You read the narrowing gap between the yellow and dark red curves as friction dying out when the current is turned up. The friction hardly changes along this axis; what changes is how much it matters. Try subtracting the two curves at a few places before comparing their separation on the page.

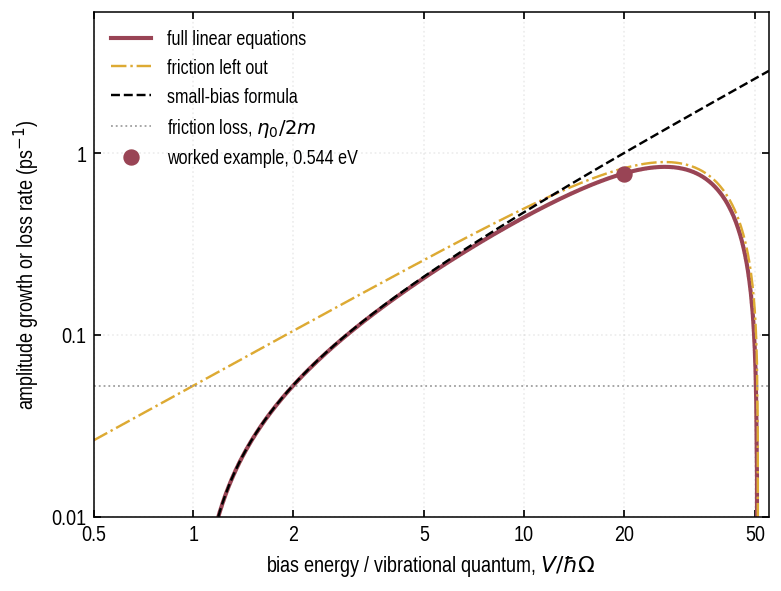

The calculation is for a model atomic chain carrying a current, with two atoms free to move, ten sites apart. The current can feed energy into their joint vibration, while friction from the same electrons takes energy out. The curves show how fast a small vibration grows in the linear equations of motion, not how large it finally gets.

**Is friction getting weaker?**

At a bias of 2 vibrational quanta, yellow is near 0.105 ps⁻¹ and red near 0.053 ps⁻¹. At the top of the hump they are near 0.89 and 0.84 ps⁻¹. The difference is about 0.05 ps⁻¹ both times, which is the height of the dotted line.

A logarithmic axis shows ratios as distances. Those pairs have ratios of 2 and 1.06, so the same loss opens a wide gap on the left and a sliver at the top.

In terms of time, the amplitude at 2 quanta grows by a factor $e$ in about $1/0.053 \approx 19$ ps; leaving out friction would make that about 9.5 ps. At the large dot, the same omission changes 1.3 ps to 1.2 ps.

**So when may I neglect it?**

Suppose you accept friction taking up to a tenth of the gain. Then yellow must stand at least ten times higher than the dotted line, at about 0.53 ps⁻¹. It does so from a little above 10 quanta to a little above 40. Outside that stretch, friction takes a larger share.

At the low end it decides everything. Follow yellow down to where it meets the dotted line, and look at the bias below that point: this is the threshold. Gain and loss balance there, and red plunges because its growth rate is going to zero. At still lower bias the vibration decays, which a logarithmic axis cannot show as a negative growth rate.

**What is the large effect at high bias, then?**

Look at the black dashed line. It includes friction, but assumes that the forces between the two atoms keep changing in proportion to the bias. With $V$ the bias energy and $\hbar\Omega$ one vibrational quantum, it is very nearly

$$\text{growth rate} \approx (\text{friction loss})\times\left(\frac{V}{\hbar\Omega}-1\right).$$

At 20 quanta this gives $0.053\times19\approx1.0$ ps⁻¹, while the dot is at about 0.77 ps⁻¹. The straight-line assumption costs 0.23 ps⁻¹, more than four times the error from forgetting friction.

You can find where the two errors trade places without calculating anything. Yellow leaves out friction; black leaves out the bending of the forces. Where yellow and black cross, both overestimate red by the same amount. Read the bias at that crossing: to its left, friction is the more important correction; to its right, the bending is.

**Does friction cause the collapse near 50?**

No: yellow collapses too, and it contains no friction. Growth needs the influence of atom 1 on atom 2 to have the opposite sign to the influence of atom 2 on atom 1. Each influence oscillates with the energy up to which its electrons fill the chain, and the bias shifts those two energies apart. Near 51 quanta one influence passes through zero. Beyond that the signs agree, and the current can no longer sustain the growing motion.

For this chain, then, keep friction near threshold, keep the bending of the forces at high bias, and keep both around the yellow–black crossing if you need better than about 10%.